Near-degeneracy correlation in the beryllium-like ions

Conventions

Four electrons move about a fixed point nucleus of charge Z under the nonrelativistic Hamiltonian

H = Σᵢ (−½∇ᵢ² − Z/rᵢ) + Σ(i<j) 1/rᵢⱼ.

Hartree atomic units are used, with energies in hartree and lengths in bohr. Z is a free parameter until Problem 8. The states sought are ¹S states, with zero total orbital angular momentum and zero total spin. Orbitals are real. The symbol |a² b²| is the normalised Slater determinant with the spin orbitals in the order aα, aβ, bα, bβ.

Problem 1. The degenerate level

Separate the powers of Z in H by a change of scale. Find the lowest level of the leading operator, its distance from the next level, and the ¹S states that it contains.

Solution

Measure lengths in units of 1/Z. The kinetic energy and the nuclear attraction then carry a factor Z², and the repulsion carries a factor Z:

H = Z²H₀ + ZV,   H₀ = Σᵢ (−½∇ᵢ² − 1/rᵢ),   V = Σ(i<j) 1/rᵢⱼ.   (1)

These scaled lengths are used up to Problem 7. H₀ describes independent electrons with the hydrogenic energies −1/(2n²), which do not depend on the angular momentum l. The Pauli principle admits two electrons to n = 1, and the other two go to n = 2. The lowest level is

E₀ = 2(−1/2) + 2(−1/8) = −5/4.

Raising an electron from n = 2 to n = 3 costs 1/8 − 1/18 = 5/72, and raising one from n = 1 to n = 2 costs 3/8. The gap above E₀ is therefore g = 5/72.

Two electrons can be placed in the eight spin orbitals of n = 2 in 28 ways. The configuration 2s² gives ¹S (1 state), 2s2p gives ³P and ¹P (9 + 3 states), and 2p² gives ³P, ¹D and ¹S (9 + 5 + 1 states). Two of the 28 states are ¹S:

Φₛ = |1s² 2s²|,
Φₚ = (|1s² 2px²| + |1s² 2py²| + |1s² 2pz²|)/√3.   (2)

Each determinant in Φₚ consists of doubly occupied orbitals and is a singlet. The sum of the three products of p orbitals is proportional to the scalar product of the two position vectors, so it is invariant under rotations and has L = 0. The functions Φₛ and Φₚ are orthonormal and degenerate at order Z².

Problem 2. The matrix of the repulsion

Express εₛ = ⟨Φₛ|V|Φₛ⟩, εₚ = ⟨Φₚ|V|Φₚ⟩ and v = ⟨Φₛ|V|Φₚ⟩ through radial integrals.

Solution

Write each orbital as R(r) times a normalised real spherical harmonic, and put u = rR. Let r be the smaller and t the larger of r₁ and r₂, and let μ be the cosine of the angle between the two position vectors. The Legendre expansion is

1/r₁₂ = Σₖ (rᵏ/tᵏ⁺¹) Pₖ(μ).

For two radial densities ρ and σ define

Iₖ[ρ,σ] = ∫∫ ρ(r₁) σ(r₂) (rᵏ/tᵏ⁺¹) dr₁ dr₂.

The Slater integral Fᵏ(a,b) is Iₖ with ρ and σ equal to the squares of the functions u of the orbitals a and b. The integral Gᵏ(a,b) is Iₖ with both densities equal to the product of these two functions. The upper index on F and G is a label.

By the Slater–Condon rules the diagonal element of each determinant has three parts: the repulsion within the 1s² core, that between core and valence electrons, and that within the valence pair. The core gives F⁰(1s,1s). A valence electron in an orbital a of angular momentum l has a Coulomb integral with both core electrons and an exchange integral with the one of equal spin. The product of 1s and a has angular momentum l, so the exchange integral selects k = l, and the addition theorem supplies a factor 1/(2l + 1). Each valence electron thus contributes

2F⁰(1s,a) − Gˡ(1s,a)/(2l + 1).

Any two different determinants in (2) differ in both valence spin orbitals, so the element between them contains no core term. All remaining terms follow from the normalised spatial functions of the valence pair,

fₛ = R₂ₛ(r₁) R₂ₛ(r₂)/(4π),   fₚ = √3 μ R₂ₚ(r₁) R₂ₚ(r₂)/(4π).   (3)

Integration over both directions, divided by (4π)², is the average ½∫dμ from −1 to 1. For the Legendre polynomials, ½∫PⱼPₖ dμ is 1/(2k + 1) if j = k and zero otherwise. The angular factor of fₛ² is 1, which selects k = 0 with coefficient 1. That of fₚ² is 3μ² = P₀ + 2P₂, which gives the coefficients 1 for k = 0 and 2/5 for k = 2. That of fₛfₚ is √3 P₁, which selects k = 1 with coefficient 1/√3. Hence

εₛ = F⁰(1s,1s) + 4F⁰(1s,2s) − 2G⁰(1s,2s) + F⁰(2s,2s),
εₚ = F⁰(1s,1s) + 4F⁰(1s,2p) − (2/3)G¹(1s,2p) + F⁰(2p,2p) + (2/5)F²(2p,2p),
v = G¹(2s,2p)/√3.   (4)

The sign of v belongs to the phase chosen for Φₚ in (2).

Problem 3. The radial integrals

Evaluate (4) with the normalised radial eigenfunctions of H₀,

u₁ₛ = 2r exp(−r),   u₂ₛ = r(2 − r) exp(−r/2)/(2√2),   u₂ₚ = r² exp(−r/2)/(2√6).

Solution

Define the tail integral Tₖ[ρ](r) as the integral of ρ(t)/tᵏ⁺¹ from t = r to ∞. Splitting the double integral into the regions r₁ < r₂ and r₂ < r₁ gives

Iₖ[ρ,σ] = ∫ rᵏ (ρ Tₖ[σ] + σ Tₖ[ρ]) dr,   (5)

where r runs from 0 to ∞.

For the coupling, ρ = σ = u₂ₛu₂ₚ = r³(2 − r) exp(−r)/(8√3). Since t(2 − t) exp(−t) is the derivative of t² exp(−t), the tail is T₁ = −r² exp(−r)/(8√3). With ∫ rᵐ exp(−κr) dr = m!/κᵐ⁺¹,

G¹(2s,2p) = (1/96) ∫ (r⁷ − 2r⁶) exp(−2r) dr = (1/96)(7!/2⁸ − 2·6!/2⁷) = 45/512.

Integration by parts gives the other tails:

T₀[u₁ₛ²] = (2r + 1) exp(−2r)
T₀[u₂ₛ²] = (r³ − r² + 2r + 2) exp(−r)/8
T₀[u₂ₚ²] = (r³ + 3r² + 6r + 6) exp(−r)/24
T₂[u₂ₚ²] = (r + 1) exp(−r)/24
T₀[u₁ₛu₂ₛ] = (8 + 12r − 18r²) exp(−3r/2)/(27√2)
T₁[u₁ₛu₂ₚ] = (6r + 4) exp(−3r/2)/(9√6)

Inserted in (5), each leaves a polynomial times an exponential, and the same factorial formula yields

F⁰(1s,1s) = 5/8
F⁰(1s,2s) = 17/81
G⁰(1s,2s) = 16/729
F⁰(2s,2s) = 77/512
F⁰(1s,2p) = 59/243
G¹(1s,2p) = 112/3⁷
F⁰(2p,2p) = 93/512
F²(2p,2p) = 45/512

Equation (4) now gives

εₛ = 1.57100,   εₚ = 1.77885,   v = 45/(512√3) = 0.05074.

The difference of the diagonal elements is Δ = εₚ − εₛ = 0.20785.

Problem 4. Diagonalisation

Find the lowest energy of a combination of Φₛ and Φₚ, and the weight of Φₚ in it. How do they depend on Z?

Solution

In the basis (2) the operator H₀ is E₀ times the unit matrix. The matrix of H therefore has the diagonal elements Z²E₀ + Zεₛ and Z²E₀ + Zεₚ, and the off-diagonal element Zv. For the normalised combination

Ψ(θ) = cos θ Φₛ − sin θ Φₚ

the energy is Z²E₀ + Zε(θ), with

ε(θ) = εₛ cos²θ + εₚ sin²θ − 2v sin θ cos θ = εₛ + Δ/2 − (Δ/2) cos 2θ − v sin 2θ.

Put Ω = √(Δ²/4 + v²). The sum (Δ/2) cos 2θ + v sin 2θ ranges from −Ω to Ω, and it takes the value Ω at

cos 2θ = (Δ/2)/Ω,   sin 2θ = v/Ω.   (6)

The two eigenvalues of the matrix of V are thus

ε₋ = εₛ − δ,   ε₊ = εₚ + δ,   δ = Ω − Δ/2.   (7)

Call the lower eigenvector Ψ₋. The weight of Φₚ in it is

w = sin²θ = (1 − cos 2θ)/2 = (δ/2)/Ω.   (8)

With the values of Problem 3, Ω = 0.11565 and

ε₋ = 1.55927,   ε₊ = 1.79058,   δ = 0.01173,
Ψ₋ = 0.9743 Φₛ − 0.2252 Φₚ,   w = 5.07 percent.

The mixing lowers the energy by δZ. The splitting ZΔ and the coupling Zv grow in the same proportion, so the angle θ and the weight w do not depend on Z.

The mixing angle θ is varied in the figure, which shows the coefficient ε(θ) of Z in the energy, with εₛ, εₚ and v fixed at the values of Problem 3. Without the coupling, the minimum would be εₛ at θ = 0. The term −v sin 2θ gives the curve a negative slope there and moves the minimum to θ = 0.227 rad, where it lies δ = 0.01173 below εₛ.

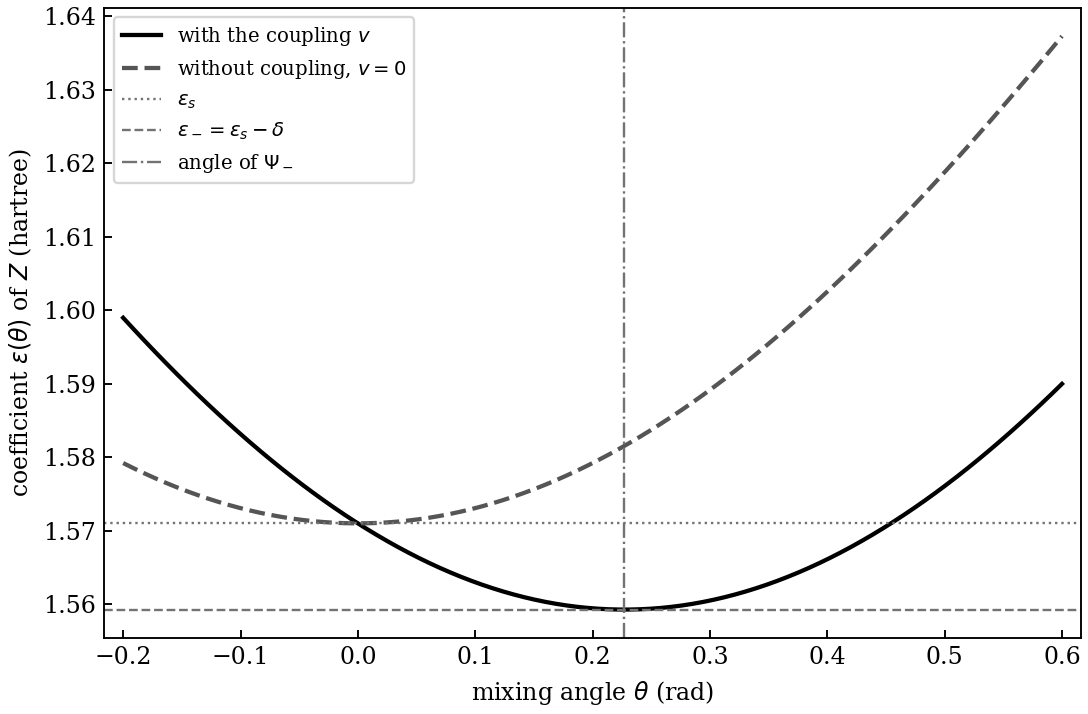

Problem 5. What the mixing does to the electrons

Find the natural occupation numbers of Ψ₋ and the mean value of μ in its valence pair function.

Solution

The four determinants in Ψ₋ differ pairwise in two spin orbitals, so no one-electron operator connects them. The one-particle density matrix is then diagonal in the orbitals 1s, 2s, 2px, 2py and 2pz. Each occupation number is twice the total weight of the determinants containing that orbital. It is 2 for 1s, 2(1 − w) = 1.899 for 2s, and 2w/3 = 0.0338 for each 2p orbital.

The valence pair function is f = cos θ fₛ − sin θ fₚ. In the mean of μ the terms from fₛ² and fₚ² are odd in μ and vanish. The cross term contains the angular average ½∫√3 μ² dμ = 1/√3 and the square of the radial overlap

S = ∫ u₂ₛu₂ₚ dr = (2·3! − 4!)/(8√3) = −√3/2.

Therefore

⟨μ⟩ = −2 sin θ cos θ S²/√3 = −(√3/4) sin 2θ = −0.190.

For Φₛ alone the mean is zero. The negative value shows that the admixture of 2p² correlates the directions of the two valence electrons, moving them towards opposite sides of the nucleus.

Problem 6. A lower bound for any wavefunction

Let Ψ be any normalised ¹S function of four electrons with finite kinetic energy. Decompose it as

Ψ = √(1 − q²) Φ + qχ,   0 ≤ q ≤ 1,

where Φ is a normalised combination of Φₛ and Φₚ, and χ is normalised and orthogonal to both. Put ε = ⟨Φ|V|Φ⟩. Show that for Z > ε₊/g the energy of Ψ lies below Z²E₀ + Zε by no more than an amount that stays finite as Z → ∞.

Solution

The function χ is a ¹S function. It is orthogonal to Φₛ and Φₚ by construction, and to the other states of the level E₀ by symmetry. Hence ⟨χ|H₀|χ⟩ ≥ E₀ + g. Since Φ is an eigenfunction of H₀, there is no cross term, and

⟨Ψ|H₀|Ψ⟩ ≥ E₀ + gq².   (9)

Let M be the largest norm of VΦ among the normalised combinations Φ. It does not depend on Z. It is finite, because the hydrogenic functions are bounded and decay exponentially, and 1/r₁₂² is integrable at r₁₂ = 0 in three dimensions. The Cauchy–Schwarz inequality gives |⟨χ|V|Φ⟩| ≤ M. Also ⟨χ|V|χ⟩ ≥ 0, because V is a positive function, and ε ≤ ε₊ by Problem 4. Thus

⟨Ψ|V|Ψ⟩ ≥ (1 − q²)ε − 2Mq ≥ ε − ε₊q² − 2Mq.

Insert both inequalities in (1), and write y = Zq and γ = g − ε₊/Z:

⟨Ψ|H|Ψ⟩ ≥ Z²E₀ + Zε + γy² − 2My.

For Z > ε₊/g = 25.8 the coefficient γ is positive. Completing the square gives γy² − 2My = γ(y − M/γ)² − M²/γ ≥ −M²/γ, so that

⟨Ψ|H|Ψ⟩ ≥ Z²E₀ + Zε − B,   B = M²/(g − ε₊/Z).   (10)

As Z → ∞, B tends to the finite value M²/g.

Problem 7. The gain of the two-configuration SCF function over RHF

Define three energies.

E(RHF), the restricted Hartree–Fock energy, is the minimum of ⟨H⟩ over determinants |a² b²| of two orthonormal s orbitals with free radial functions.

E(MC), the two-configuration self-consistent field energy, is the minimum over combinations of such a determinant with a ¹S function built like Φₚ from the core orbital a and one shell of p orbitals. The mixing angle and all three radial functions are varied.

E(full) is the lowest ¹S eigenvalue of H.

Find the leading term of E(MC) − E(RHF) at large Z, the limiting weight of Φₚ, and the fraction of the correlation energy E(full) − E(RHF) that the two configurations recover.

Solution

Take Z > ε₊/g. The determinant Φₛ is an admissible RHF function, which gives an upper bound on E(RHF). Every determinant of s orbitals is orthogonal to Φₚ by the angular integration. Its component Φ in Problem 6 is therefore Φₛ, and ε = εₛ in (10). Together,

Z²E₀ + Zεₛ − B ≤ E(RHF) ≤ Z²E₀ + Zεₛ.   (11)

The function Ψ₋ is an admissible two-configuration function, which gives an upper bound on E(MC). The variational principle gives E(full) ≤ E(MC). Every ¹S function has ε ≥ ε₋ in (10). Together,

Z²E₀ + Zε₋ − B ≤ E(full) ≤ E(MC) ≤ Z²E₀ + Zε₋.   (12)

Optimising the orbitals thus changes neither the coefficient of Z² nor that of Z in either method. Subtraction of (11) from (12) shows that E(MC) − E(RHF) differs from −δZ by at most B. As Z → ∞,

E(MC) − E(RHF) = −δZ + O(1) = −0.0117 Z hartree + O(1),   (13)

where O(1) denotes a bounded term. The second configuration lowers the coefficient of Z from 1.5710 to 1.5593, a gain of 0.319 eV per unit of nuclear charge.

For the weight, apply Problem 6 to the optimised two-configuration function. Inequality (9), the positivity of V and the upper bound in (12) give q² ≤ ε₋/(gZ), so q → 0. Inequality (10) and the same upper bound give ε − ε₋ ≤ B/Z, so ε → ε₋. The eigenvalue ε₋ is nondegenerate, so Φ tends to Ψ₋ up to a phase. The weight of Φₚ therefore tends to w = 5.07 percent.

Finally, (12) gives 0 ≤ E(MC) − E(full) ≤ B. The correlation energy left out by the two configurations stays bounded, while the whole correlation energy is −δZ + O(1). The fraction recovered tends to 1. The term linear in Z comes from the degeneracy of Φₛ and Φₚ together with their coupling: by (7), δ would vanish for v = 0.

Problem 8. The ion C²⁺

Take Z = 6.

(a) Find the one- and two-configuration energies with hydrogenic orbitals of charge Z, and the gain.

(b) Repeat the calculation with hydrogenic orbitals of a common effective charge ζ, optimised together with the mixing angle.

Solution

(a) The common term is Z²E₀ = −45 hartree. The two configurations are split by ZΔ = 1.247 hartree and coupled by Zv = 0.3045 hartree. The energies are

one configuration: Z²E₀ + Zεₛ = −35.5740 hartree,
two configurations: Z²E₀ + Zε₋ = −35.6444 hartree.

The energy falls by δZ = 0.0704 hartree, or 1.91 eV. This is the linear term of (13) evaluated for C²⁺.

(b) Return to unscaled lengths. A hydrogenic orbital of charge ζ has the kinetic energy ζ²/(2n²) and the mean value ⟨1/r⟩ = ζ/n². In both configurations the kinetic energy is therefore 5ζ²/4 and the nuclear attraction is −5Zζ/2. These one-electron operators do not couple Φₛ to Φₚ. Every repulsion integral is proportional to ζ, so

E(ζ,θ) = 5ζ²/4 − 5Zζ/2 + ζ ε(θ).

For any ζ > 0 the best angle is that of (6), and the weight w is unchanged. The condition ∂E/∂ζ = 0 gives

ζ = Z − 2ε/5,   E = −5ζ²/4 = −5Z²/4 + εZ − ε²/5,

with ε = εₛ for one configuration and ε = ε₋ for two. For C²⁺,

one configuration: ζ = 5.3716, E = −36.0676 hartree,
two configurations: ζ = 5.3763, E = −36.1306 hartree.

Since εₛ² − ε₋² = δ(εₛ + ε₋), the two-configuration energy lies below the one-configuration energy by

δ[Z − (εₛ + ε₋)/5] = 0.0630 hartree, or 1.71 eV.

Optimising the scale has changed the gain by a term independent of Z and has left the slope δ unchanged.

In both parts the one-configuration energy is an upper bound on E(RHF), and the two-configuration energy is an upper bound on E(MC). The premise Z > ε₊/g of the lower bound (10) is not met at Z = 6, so the two gains are the results of the orbital families stated. Within these families, the ground state of C²⁺ has a 1s² 2p² weight of 5.07 percent, and this admixture lowers its energy by 1.91 eV with orbitals of the bare nuclear charge and by 1.71 eV with an optimised common charge.